\section*{Layer order in a Cu cap stack: steady flux and breakthrough time}

The steady flux of Cu through a multilayer barrier does not depend on the order of the layers. The attempt worked below extends this statement to the breakthrough time, and \textbf{that attempt is wrong}. A mass balance exposes it, and the mended derivation shows how a rearrangement of the layers can change the breakthrough time.

\subsection*{Model and conventions}

A planar stack occupies $0\le x\le L$, with the Cu source at $x=0$ and the layers numbered from the source. Layer $i$ has thickness $L_i$, constant diffusivity $D_i$ and constant solubility $S_i$. The solubility is defined by $C_i=S_i a$, where $C_i$ is the number of Cu atoms per volume and $a$ is the Cu activity, equal to 1 for pure Cu. The stack is isothermal, and Cu moves by Fickian diffusion without drift, trapping or reaction. With the flux $j$ counted positive towards the exit,
\begin{equation}
j=-D_iS_i\,\frac{\partial a}{\partial x},\qquad
S_i\,\frac{\partial a}{\partial t}=-\frac{\partial j}{\partial x}.
\label{eq:transport}
\end{equation}
Every interface is in local equilibrium and stores no Cu, so $a$ and $j$ are continuous. The stack is free of Cu at $t=0$. From then on the source holds $a(0,t)=a_0$ and a perfect sink holds $a(L,t)=0$.

The dose $Q$ is the number of atoms per area that have left through the exit. The breakthrough time $t_b$ is the time at which it reaches a prescribed limit $Q^*$:
\begin{equation}
Q(t)=\int_0^t j(L,t')\,dt',\qquad Q(t_b)=Q^*.
\label{eq:dose}
\end{equation}
Each layer has a permeation resistance $R_i$, a storage capacity $K_i$ and a diffusion time $\tau_i$:
\begin{equation}
R_i=\frac{L_i}{D_iS_i},\qquad K_i=S_iL_i,\qquad \tau_i=R_iK_i=\frac{L_i^2}{D_i}.
\label{eq:rk}
\end{equation}

The example is a cap at $600$~K made of two identical SiCN films, each written N, and one SiO$_2$ film, written O. The diffusivities and solubilities in the table are assumed round values for this temperature, so all numerical results belong to the model and are not properties of the real dielectrics.

\begin{center}
\begin{tabular}{lcc}
\hline
 & N (each film) & O \\
\hline
$L_i$ (nm) & $10$ & $40$ \\
$D_i$ (cm$^2$/s), assumed & $1 \times 10^{-16}$ & $1 \times 10^{-14}$ \\
$S_i$ (cm$^{-3}$), assumed & $1 \times 10^{18}$ & $1 \times 10^{19}$ \\
$R_i$ (cm$^2$\,s) & $1.0 \times 10^{-8}$ & $4.0 \times 10^{-11}$ \\
$K_i$ (cm$^{-2}$) & $1.0 \times 10^{12}$ & $4.0 \times 10^{13}$ \\
$\tau_i$ (s) & $1.0 \times 10^{4}$ & $1600$ \\
\hline
\end{tabular}
\end{center}

We want $t_b$ for the sandwich NON, with the oxide between the two SiCN films, for $a_0=1$ and $Q^*=1 \times 10^{12}$~cm$^{-2}$.

\subsection*{The attempt (wrong)}

\textbf{Step 1.} In the steady state the flux has the same value $J$ at every depth. By Eq.~\eqref{eq:transport} the activity falls by $JR_i$ across layer $i$. The drops add up to $a_0$, which gives the series permeation law
\begin{equation}
J=\frac{a_0}{R},\qquad R=\sum_i R_i=\sum_i\frac{L_i}{D_iS_i}.
\label{eq:series}
\end{equation}
The sum does not depend on the order of its terms. For the cap, $J=4.99 \times 10^{7}$~cm$^{-2}$\,s$^{-1}$.

\textbf{Step 2.} The attempt now argues: ``The order of the layers does not affect the flux, so it cannot affect the time needed to pass a dose, whatever the properties and the dose.'' It moves the two SiCN films together and writes
\begin{equation}
t_b^{\mathrm{NON}}=t_b^{\mathrm{NNO}}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}

\textbf{Step 3.} The stack NNO is a bilayer. At long times its dose approaches $J(t-t_L)$, with a time lag that is the two-layer case of Eq.~\eqref{eq:lagsum} below:
\begin{equation}
t_L=\frac{\tau_1\,(R_1/6+R_2/2)+\tau_2\,(R_2/6+R_1/2)}{R_1+R_2}.
\label{eq:bilag}
\end{equation}
This expression is unchanged when the labels 1 and 2 are exchanged, which the attempt takes as confirmation of Step 2.

\textbf{Step 4.} The merged SiCN layer has $R_1=2R_N$ and $\tau_1=4\tau_N$, and the oxide is layer 2. Then $t_L=2.08$~h and $Q^*/J=5.57$~h, so the attempt reports
\begin{equation}
t_b^{\mathrm{NON}}=\frac{Q^*}{J}+t_L=7.65\ \text{h}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom: the oxide cannot fill that fast}

In the sandwich, Cu has to raise the activity of the oxide before it can drive a flux through the last film, and the first film limits the supply. This can be turned into a bound without solving the transient.

By the maximum principle for diffusion, $a\ge0$. The solution shifted forward in time has the same boundary values as the original and starts no lower, so the same principle gives $\partial a/\partial t\ge0$. Equation~\eqref{eq:transport} then shows that $j$ does not increase with depth. Since $j(L,t)\ge0$, the flux is nowhere negative, and $a$ does not increase with depth either.

The flux entering the oxide is therefore at most the mean flux in the first film, which is at most $a_0/R_N$. The Cu content of the oxide per area, $M_O$, thus obeys $M_O\le a_0t/R_N$. In the last film the flux is everywhere at least $j(L,t)$, so the activity at its entrance, and hence throughout the oxide, is at least $R_N\,j(L,t)$. Together these statements give
\begin{equation}
K_OR_N\,j(L,t)\le M_O\le\frac{a_0t}{R_N}.
\label{eq:budget}
\end{equation}
Integrating the resulting limit on $j(L,t)$ over time yields
\begin{equation}
Q(t)\le\frac{a_0t^2}{2K_OR_N^2},\qquad
t_b^{\mathrm{NON}}\ge R_N\sqrt{\frac{2K_OQ^*}{a_0}}=24.8\ \text{h}.
\label{eq:bound}
\end{equation}
The answer in Eq.~\eqref{eq:wrong} lies below this bound. At the claimed breakthrough time the sandwich can have passed at most $9.5$\% of $Q^*$, so the attempt contradicts the transport equations it started from.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip} in Step 2. Step 1 set $\partial a/\partial t=0$ and thereby removed the storage term from Eq.~\eqref{eq:transport}. Multiplying $S_i$ by any factor and dividing $D_i$ by the same factor leaves $J$ unchanged, while it multiplies $K_i$ by that factor. The steady law therefore carries no information on storage, and its symmetry cannot be transferred to a time that depends on storage.

The check in Step 3 does not rescue the argument. Exchanging the layers of a bilayer reverses the whole stack, and reversal is shown below to preserve the dose at every time. Going from NON to NNO is not a reversal.

\subsection*{The mended derivation}

\subsubsection*{The time lag}

Let $r(x)=\int_0^x dx'/(DS)$ be the resistance between the source and depth $x$, where $D$ and $S$ take the values of the local layer. Then $r(L)=R$ and $j=-\partial a/\partial r$. Multiply the second of Eqs.~\eqref{eq:transport} by $r$ and integrate by parts across the stack. The interface terms cancel because $r$ and $j$ are continuous, leaving
\begin{equation}
\frac{d}{dt}\int_0^L S\,r\,a\,dx=-R\,j(L,t)+\int_0^R j\,dr=-R\,j(L,t)+a_0.
\label{eq:moment}
\end{equation}
Integration in time from the empty stack gives
\begin{equation}
Q(t)=Jt-\frac1R\int_0^L S\,r\,a(x,t)\,dx.
\label{eq:qmoment}
\end{equation}
At long times $a$ rises to the steady profile $a_0(1-r/R)$. Hence $Q$ approaches $J(t-t_L)$ from above, with
\begin{equation}
t_L=\frac1R\int_0^L S\,r\,(R-r)\,dx.
\label{eq:lag}
\end{equation}
Let $R_i^-$ and $R_i^+$ be the total resistances upstream and downstream of layer $i$. Within that layer $r=R_i^-+R_iu$ and $R-r=R_i^++R_i(1-u)$, where $u$ runs from 0 to 1, and $S\,dx=K_i\,du$. The integral becomes
\begin{equation}
t_L=\frac1R\sum_i K_i\left[R_i^-R_i^++\frac{R_i\,(R_i^-+R_i^+)}{2}+\frac{R_i^2}{6}\right].
\label{eq:lagsum}
\end{equation}

Since $R_i^-+R_i^+=R-R_i$, the second and third terms in the bracket do not depend on the order. The first term does: it vanishes for a layer at either end of the stack and is positive for an interior layer. A bilayer has no interior layer, and Eq.~\eqref{eq:lagsum} reduces to Eq.~\eqref{eq:bilag}.

The interior layer of NON is the oxide, with $K_iR_i^-R_i^+=K_OR_N^2$. That of NNO is a SiCN film, with $K_iR_i^-R_i^+=K_NR_NR_O$. The lags therefore differ by
\begin{equation}
\Delta t_L=t_L^{\mathrm{NON}}-t_L^{\mathrm{NNO}}
=\frac{R_N}{R}\,(K_OR_N-K_NR_O)
=\frac{R_N}{R}\sqrt{\tau_N\tau_O}\left(\rho-\frac1\rho\right),
\label{eq:dlag}
\end{equation}
where
\begin{equation}
\rho=\frac{S_O\sqrt{D_O}}{S_N\sqrt{D_N}}.
\label{eq:rho}
\end{equation}
The sandwich has the longer lag for $\rho>1$ and the shorter lag for $\rho<1$.

\subsubsection*{The full transient}

A dose that is reached before the flux has become steady requires the full solution. Denote Laplace transforms in time by a hat, with variable $s$. In layer $i$, Eq.~\eqref{eq:transport} becomes $\partial^2\hat a/\partial x^2=(s/D_i)\,\hat a$. Its hyperbolic solutions connect the two faces of the layer:
\begin{equation}
\begin{pmatrix}\hat a\\ \hat\jmath\end{pmatrix}_{\mathrm{in}}
=T_i\begin{pmatrix}\hat a\\ \hat\jmath\end{pmatrix}_{\mathrm{out}},\qquad
T_i=\begin{pmatrix}\cosh q_i&(R_i/q_i)\sinh q_i\\ (q_i/R_i)\sinh q_i&\cosh q_i\end{pmatrix},
\label{eq:transfer}
\end{equation}
with $q_i=\sqrt{s\tau_i}$. Continuity of $a$ and $j$ makes the matrix of the stack the ordered product $T_1T_2\cdots$. Call its upper right element $B(s)$. The boundary conditions give $a_0/s=B\,\hat\jmath(L,s)$, so
\begin{equation}
\hat Q(s)=\frac{a_0}{s^2B(s)}.
\label{eq:qhat}
\end{equation}

For a $2\times2$ matrix $X$, let $X^\#$ be $X$ with its diagonal elements exchanged. Direct multiplication shows that $(XY)^\#=Y^\#X^\#$, and each layer has $T_i^\#=T_i$. Reversing the stack thus exchanges the diagonal elements of its matrix and leaves $B$ unchanged. A stack and its mirror image consequently have the same $Q(t)$ and the same breakthrough time at every dose. In particular, NNO and ONN are equivalent.

Multiplying out the three matrices of the cap gives
\begin{equation}
B=\frac{R_N}{q_N}\left[\sinh 2q_N\cosh q_O+\sinh q_O\left(\frac{\cosh^2q_N}{\rho}+\mu\sinh^2q_N\right)\right],
\label{eq:B}
\end{equation}
with $\mu=\rho$ for NON and $\mu=1/\rho$ for NNO. The two transients coincide for $\rho=1$ and differ for any other $\rho$.

The double pole of Eq.~\eqref{eq:qhat} at $s=0$ supplies the asymptote $J(t-t_L)$. The zeros of $B$ are the eigenvalues of a regular Sturm--Liouville problem with $a=0$ at both ends, so they are real, negative and simple. Put $s=-z^2/\tau_N$ and $\kappa=\sqrt{\tau_O/\tau_N}$. Then $B=R_NF(z)/z$, with
\begin{equation}
F(z)=\sin 2z\cos\kappa z+\sin\kappa z\left(\frac{\cos^2z}{\rho}-\mu\sin^2z\right).
\label{eq:F}
\end{equation}
At a positive root $z_n$ of $F$, $dB/ds=-R_N\tau_NF'(z_n)/(2z_n^2)$. Summing the residues of $\hat Q\,e^{st}$ gives
\begin{equation}
Q(t)=J\,(t-t_L)-2a_0K_N\sum_n\frac{\exp(-z_n^2t/\tau_N)}{z_n^2\,F'(z_n)}.
\label{eq:full}
\end{equation}
The breakthrough time is the solution of $Q(t_b)=Q^*$, with $t_L$ and the roots $z_n$ evaluated for the actual order of the layers.

\subsection*{The size of the error}

The model cap has $\rho=100$ and $\kappa=0.40$. Its oxide provides $0.20$\% of the resistance and $95$\% of the capacity. The oxide term of Eq.~\eqref{eq:lagsum} is $0.222$~h when the oxide lies next to the sink and $55.7$~h when it lies between the SiCN films. The total lags are $2.08$~h for NNO and $57.5$~h for NON, at the same steady flux.

The table follows from Eq.~\eqref{eq:full}, summed over the roots below $z=5$, three for NON and four for NNO. At the smallest dose listed, a direct numerical inversion of Eq.~\eqref{eq:qhat} confirms the truncated sums to four figures. The NNO column is the time that Eq.~\eqref{eq:slip} wrongly assigns to the sandwich.

\begin{center}
\begin{tabular}{ccccc}
\hline
$Q^*$ (cm$^{-2}$) & $t_b^{\mathrm{NNO}}$ (h) & $t_b^{\mathrm{NON}}$ (h) & difference (h) & ratio \\
\hline
$1 \times 10^{11}$ & $2.26$ & $9.11$ & $6.85$ & $4.03$ \\
$1 \times 10^{12}$ & $7.64$ & $28.1$ & $20.4$ & $3.67$ \\
$1 \times 10^{13}$ & $57.7$ & $104$ & $46.3$ & $1.80$ \\
$1 \times 10^{14}$ & $559$ & $614$ & $55.4$ & $1.10$ \\
\hline
\end{tabular}
\end{center}

At $Q^*=1 \times 10^{12}$~cm$^{-2}$ the sandwich breaks through after $28.1$~h, which satisfies Eq.~\eqref{eq:bound}. The attempt gave $7.65$~h, too short by a factor of $3.7$. Its use of the asymptote in Step 4 shifted the bilayer time by $12$~s, so the error of $20.4$~h comes from the reordering. Applied in the opposite direction, the same slip credits the bilayer with the breakthrough time of the sandwich and overstates its life by a factor of $3.7$.

Inserting the correct lag into the asymptote does not repair the result at this dose. It gives $Q^*/J+t_L^{\mathrm{NON}}=63.1$~h, an upper bound because $Q$ approaches its asymptote from above. The slowest term of Eq.~\eqref{eq:full} decays with the time constant $\tau_N/z_1^2=56.5$~h, so the sandwich reaches the dose limit while its oxide is still filling.

The dose limit $Q^*$ runs over the range of the table in the figure, which shows $t_b$ from Eq.~\eqref{eq:full} for both orders of the layers, with $a_0=1$ and the film properties held fixed. The sandwich lies close to the mass-balance bound of Eq.~\eqref{eq:bound} at small doses and joins its upper bound $Q^*/J+t_L^{\mathrm{NON}}$ at large ones. The bilayer breaks through earlier throughout, and at the dose of the attempt, $Q^*=1 \times 10^{12}$~cm$^{-2}$, its curve lies well below the shortest time allowed for the sandwich.

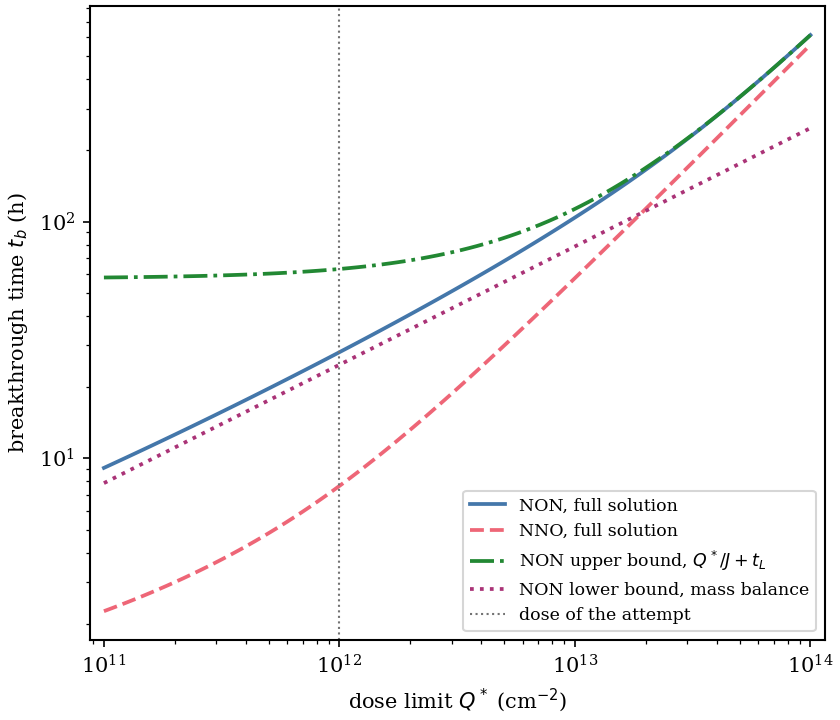

As $Q^*$ grows, the exponential terms die out before breakthrough and $t_b$ approaches $Q^*/J+t_L$ for each stack. The ratio of the two breakthrough times then tends to 1, while their difference tends to $\Delta t_L=55.4$~h.